# Response of a coaxial cell capacitor: the mean-radius rule and its error

## The question

A storage capacitor consists of a TiN pillar of radius $a$ = 10 nm, a ZrO$_2$ film of thickness $t$ = 6 nm around it, and an outer electrode that covers the film at the radius $b=a+t$. In which direction, and by how much, does the capacitance change when

1. the film thickness is halved on the same pillar;
2. the pillar radius is halved at the same film thickness;
3. the film thickness is halved at fixed outer radius, or at fixed mean radius;
4. a layer of lower permittivity replaces part of the film, next to either electrode;
5. the pillar is stretched along its axis?

Each answer is first predicted from the planar capacitor formula, applied at the mean radius of the film, and then calculated from the field between the cylinders.

## The model and the rule

The electrodes are ideal conductors with coaxial circular surfaces. The film is a linear, isotropic dielectric without free charge, and its permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform and independent of its thickness. We consider a length $L$ over which the field is radial, so the end faces are not part of the model. We assume $\varepsilon_r$ = 30 and $L$ = 1000 nm, and the capacitances below are those of this model.

With a charge $Q$ on the pillar, Gauss's law gives the field $E(r)=Q/(2\pi\varepsilon L r)$. Its integral from $a$ to $b$ is the voltage $V$, so $C=Q/V$ is

$$C=\frac{2\pi\varepsilon L}{\ln(b/a)}. \tag{1}$$

Define the mean radius and a dimensionless thickness by

$$r_m=\frac{a+b}{2}=a+\frac t2,\qquad x=\frac{t}{2r_m},\qquad 0<x<1.$$

Then $a=r_m(1-x)$, $b=r_m(1+x)$ and $\ln(b/a)=2\operatorname{artanh}x$.

A planar capacitor of thickness $t$, with the area of a cylinder of radius $r_0$, has the capacitance $C_p(r_0)=2\pi\varepsilon L r_0/t$. The **mean-radius rule** is the choice $r_0=r_m$:

$$C_m=\frac{2\pi\varepsilon L\,r_m}{t}=\frac{\pi\varepsilon L}{x}=2\pi\varepsilon L\left(\frac at+\frac12\right). \tag{2}$$

Dividing (1) by (2) gives $C/C_m=x/\operatorname{artanh}x=1-x^2/3+O(x^4)$, or

$$\frac CL=\frac{2\pi\varepsilon r_m}{t}\left[1-\frac{t^2}{12r_m^2}+O\!\left(\frac{t^4}{r_m^4}\right)\right]. \tag{3}$$

## The error of the rule

We measure each error relative to the capacitance (1). The series of $\operatorname{artanh}x$ gives

$$\delta_m=\frac{C_m}{C}-1=\frac{\operatorname{artanh}x}{x}-1=\sum_{n=1}^{\infty}\frac{x^{2n}}{2n+1}. \tag{4}$$

Every term is positive and increases with $x$, so the rule overestimates $C$, and its error grows with $x$. The first term is a lower bound. Replacing each denominator by 3 gives a geometric series as an upper bound, and with $ab=r_m^2(1-x^2)$ the two bounds read

$$\frac{t^2}{12r_m^2}<\delta_m<\frac{t^2}{12ab}. \tag{5}$$

The first-order term is absent by symmetry. The ratio $C_p(r_0)/C$ equals $r_0\langle 1/r\rangle$, where the brackets denote the average over $a\le r\le b$. With $r=r_m+s$ we have $r_m/r=1-s/r_m+s^2/r_m^2-\dots$. The linear term averages to zero over $-t/2\le s\le t/2$, and the quadratic term averages to $t^2/(12r_m^2)$.

At an electrode radius this cancellation is lost. Since $C_p(a)=(1-x)C_m$ and $C_p(b)=(1+x)C_m$, the errors there are

$$\delta_a=(1-x)(1+\delta_m)-1=-x+\frac{x^2}{3}+O(x^3),$$

$$\delta_b=(1+x)(1+\delta_m)-1=x+\frac{x^2}{3}+O(x^3).$$

The planar formula is thus wrong at first order at either electrode and at second order at the mean radius.

The film thickness $t$ is varied in the figure at the fixed pillar radius $a$ = 10 nm, and the magnitudes of the three errors are plotted on logarithmic axes. For thin films $|\delta_a|$ and $\delta_b$ have slope 1, while $\delta_m$ has slope 2 and lies far below them. The two bounds (5) enclose $\delta_m$ throughout and separate visibly only when $t$ becomes comparable to $a$.

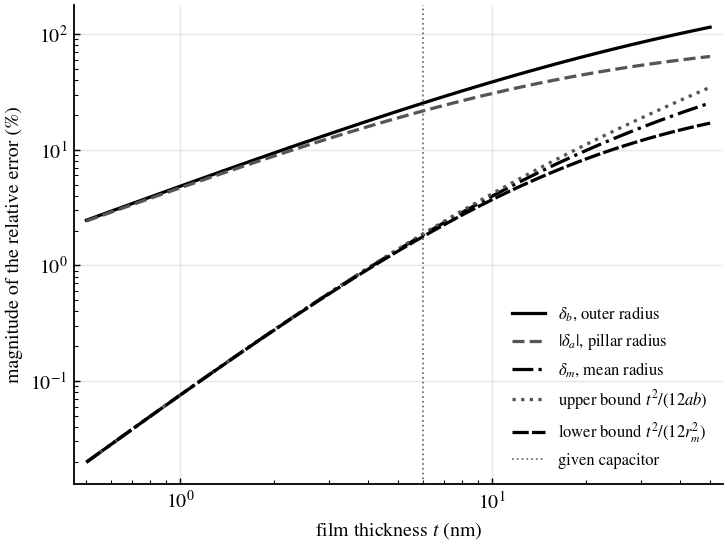

For the given capacitor $r_m$ = 13 nm and $x$ = 0.231. Equation (1) gives $C$ = 3.551 fF and the rule gives $C_m$ = 3.616 fF. The error $\delta_m$ = 1.834 % lies between the bounds (5), which are 1.775 % and 1.875 %. The errors at the electrode radii are $\delta_a$ = −21.7 % and $\delta_b$ = +25.3 %.

## From the rule to a response

At fixed $\varepsilon$ and $L$, both (1) and (2) depend on $a$ and $t$ through the ratio $a/t$. Their logarithmic sensitivities are

$$S=\frac{d\ln C}{d\ln(a/t)}=\frac{t}{b\ln(b/a)},\qquad S_m=\frac{d\ln C_m}{d\ln(a/t)}=\frac{a}{r_m}. \tag{6}$$

Because $1/r>1/b$ inside the film, $\ln(b/a)>t/b$, and hence $0<S<1$. The capacitance therefore rises with $a/t$, but less than in proportion. Here $S$ = 0.798 and $S_m$ = 0.769, whereas the planar formula at the pillar radius has a sensitivity of 1.

For a finite change, let a prime mark the new state. Equation (4) gives

$$\frac{C'}{C}=\frac{C_m'}{C_m}\,\frac{1+\delta_m}{1+\delta_m'}\approx\frac{C_m'}{C_m}\left(1+\frac{x^2-x'^2}{3}\right), \tag{7}$$

where the last form omits terms of fourth order in $x$ and $x'$ from the bracket. At fixed $\varepsilon$ and $L$, the rule predicts $C_m'/C_m=x/x'$. If this ratio exceeds 1, then $x'<x$ and $\delta_m'<\delta_m$, so $C'/C$ is larger still. If it is below 1, then $C'/C$ is smaller still. For a change of $a$ or $t$, the rule thus gives the right sign of the response and underestimates its size.

## Change 1: half the thickness on the same pillar

**Reasoning.** At constant area, halving the thickness would double the capacitance. The mean radius, however, moves inward by $t/4$, which reduces the area by the factor $1-x/2$. The rule predicts

$$\frac{C_m'}{C_m}=2-x,$$

which is 1.769. Equation (7) puts $C'/C$ above this value, and $S<1$ puts it below 2. Since $x'=x/(2-x)$, the leading term of the error should fall by the factor $(2-x)^2$ = 3.13.

**Calculation.** Equation (1) with $t'$ = 3.0 nm gives $C'/C$ = 1.791, inside the predicted interval. The error of the rule falls by the factor 3.20, to 0.573 %.

## Change 2: half the pillar radius at the same thickness

**Reasoning.** The pillar surface is halved, but the part $t/2$ of the mean radius is unchanged. The capacitance should fall by less than half:

$$\frac{C_m'}{C_m}=\frac{a/2+t/2}{r_m}=\frac{1+x}{2},$$

which is 0.615. Equation (7) puts $C'/C$ below this value, and $S<1$ puts it above $1/2$. The error of the rule should grow, because $x'=2x/(1+x)$ exceeds $x$.

**Calculation.** Equation (1) with $a'$ = 5.0 nm gives $C'/C$ = 0.596, and the error of the rule rises to 5.13 %. The field at the pillar is $E(a)=CV/(2\pi\varepsilon La)$. At fixed voltage it scales as $C/a$, so it rises by the factor 1.19 while the stored charge falls.

Changes 1 and 2 made together restore $a/t$. They leave $C$ and all three relative errors unchanged, and they double the field at the pillar at fixed voltage.

## Change 3: half the thickness at another fixed radius

**Reasoning.** At fixed outer radius the pillar takes up the freed space, and the mean radius moves outward by $t/4$. The area grows by the factor $1+x/2$, so the rule predicts $2+x$ = 2.231. The capacitance should now more than double.

At fixed mean radius each electrode moves by $t/4$ toward the middle of the film, and the rule predicts a factor of 2. Any excess over 2 comes from the change in the error of the rule. With $x'=x/2$, equation (7) gives

$$\frac{C'}{C}=2+\frac{x^2}{2}+O(x^4),$$

an expected excess of 0.0266.

**Calculation.** Equation (1) gives $C'/C$ = 2.264 at fixed outer radius. At fixed mean radius it gives 2.028, an excess of 0.0276. The choice of the radius that is held fixed therefore enters the response at first order in $x$, through the three factors $2-x$, $2$ and $2+x$, while the error of the rule enters at second order.

The table collects the capacitance ratios for the changes so far.

| Change | $a'$ (nm) | $t'$ (nm) | Planar at pillar radius | Rule (2) | Last form of (7) | Equation (1) |
|---|---|---|---|---|---|---|
| $t$ halved, $a$ fixed | 10.0 | 3.0 | 2.000 | 1.769 | 1.791 | 1.791 |
| $a$ halved, $t$ fixed | 5.0 | 6.0 | 0.500 | 0.615 | 0.597 | 0.596 |
| $t$ halved, $b$ fixed | 13.0 | 3.0 | 2.600 | 2.231 | 2.262 | 2.264 |
| $t$ halved, $r_m$ fixed | 11.5 | 3.0 | 2.300 | 2.000 | 2.027 | 2.028 |

Over these four cases, the smallest relative deviation of the planar formula at the pillar radius from the ratio given by (1) is 11.6 %. The largest deviation of the rule is 3.23 %, and that of the last form of (7) is 0.23 %.

## Change 4: a layer of lower permittivity

Keep $a$ and $b$, and replace a shell of the film by a dielectric of permittivity $\varepsilon_i$, with no free charge at the interface. We assume a shell thickness $d$ = 1 nm and $\varepsilon_i/\varepsilon_0$ = 10. Let $\rho$ be the mean radius of the shell: $\rho=a+d/2$ next to the pillar and $\rho=b-d/2$ next to the outer electrode. Write the response as $C'/C=1/(1+\eta)$, so that $\eta$ is the relative increase of $1/C$.

**Reasoning.** The shells are in series, and by the rule each adds to $1/C$ its thickness divided by its permittivity and its mean area. The replacement adds $(1/\varepsilon_i-1/\varepsilon)\,d/(2\pi\rho L)$. Dividing by $1/C_m$ gives

$$\eta_m=\left(\frac{\varepsilon}{\varepsilon_i}-1\right)\frac dt\,\frac{r_m}{\rho}.$$

The capacitance falls in both positions, and it falls more when the layer lies next to the pillar, where its area is smaller. The predicted ratios $C'/C$ are 0.708 for the inner position and 0.782 for the outer one. The two values of $\eta$ should stand in the ratio $(b-d/2)/(a+d/2)$ = 1.476.

**Calculation.** The electric displacement is $Q/(2\pi Lr)$ in both dielectrics. Integrating the field shell by shell gives

$$\eta=\left(\frac{\varepsilon}{\varepsilon_i}-1\right)\frac{\ln\left[(\rho+d/2)/(\rho-d/2)\right]}{\ln(b/a)}. \tag{8}$$

The model then has $C'/C$ = 0.711 for the inner position and 0.785 for the outer one, and the two values of $\eta$ stand in the ratio 1.477. A planar formula with one common area for all layers gives 0.750 for both positions and misses their difference.

Applying (4) to each logarithm in (8) gives $\eta=\eta_m(1+\delta_i)/(1+\delta_m)$, where $\delta_i$ is the series (4) evaluated at $d/(2\rho)$. In both positions $d/(2\rho)<x$, so $\delta_i<\delta_m$. For this change the rule overestimates the loss.

## Change 5: axial tension on the pillar

Treat the pillar as a linearly elastic cubic crystal with [001] along its axis, under a uniform axial stress $\sigma$, positive in tension, and with no lateral stress. We assume that the film and the outer electrode follow the pillar without loading it, and that the film keeps its volume and its permittivity.

Let $e_z$ be the axial strain and $e_r$ the strain along either transverse cube axis. The two transverse strains are equal, so the cross-section stays circular. With the elastic constants $c_{11}$ and $c_{12}$, Hooke's law reads

$$0=(c_{11}+c_{12})e_r+c_{12}e_z,\qquad \sigma=c_{11}e_z+2c_{12}e_r.$$

Its solution is

$$e_r=-\nu e_z,\qquad \nu=\frac{c_{12}}{c_{11}+c_{12}},\qquad e_z=\frac{\sigma}{c_{11}-2\nu c_{12}}.$$

The compiled values for bulk TiN, $c_{11}$ = 625 GPa and $c_{12}$ = 165 GPa (X. Wang et al. 2016), give $\nu$ = 0.209. A stress of 1 GPa then produces $e_z$ = 0.180 %.

**Reasoning.** Tension increases $L$, which raises $C$. Since $\nu<1/2$, it also increases the pillar volume, by the fraction $(1-2\nu)e_z$ to first order. A film of fixed volume then becomes thinner relative to the pillar radius, which raises $C$ further.

To find the size of this second effect, put $u=t/a$. The ratio of film volume to pillar volume is $u(2+u)$, and its logarithmic derivative with respect to $\ln u$ is $(2+2u)/(2+u)=b/r_m$. Hence $\Delta\ln(a/t)=(r_m/b)(1-2\nu)e_z$. Adding the two effects with the help of (6) gives, to first order in the strain,

$$\frac{\Delta C}{C}=e_z\left[1+(1-2\nu)\frac{r_m}{b}\,S\right]. \tag{9}$$

The rule replaces $S$ by $a/r_m$, so the bracket becomes $1+(1-2\nu)a/b$ = 1.364. It predicts an increase of 0.245 %.

**Calculation.** The deformed dimensions are

$$L'=L(1+e_z),\qquad a'=a(1-\nu e_z),\qquad b'^2=a'^2+\frac{b^2-a^2}{1+e_z}.$$

Inserted in (1), they give an increase of 0.248 % for the model capacitor. Equation (9), with $S$ from (6), has the bracket 1.377 and gives 0.248 %. The added length supplies the fraction 0.73 of this first-order response, and the increase of $a/t$ supplies the rest.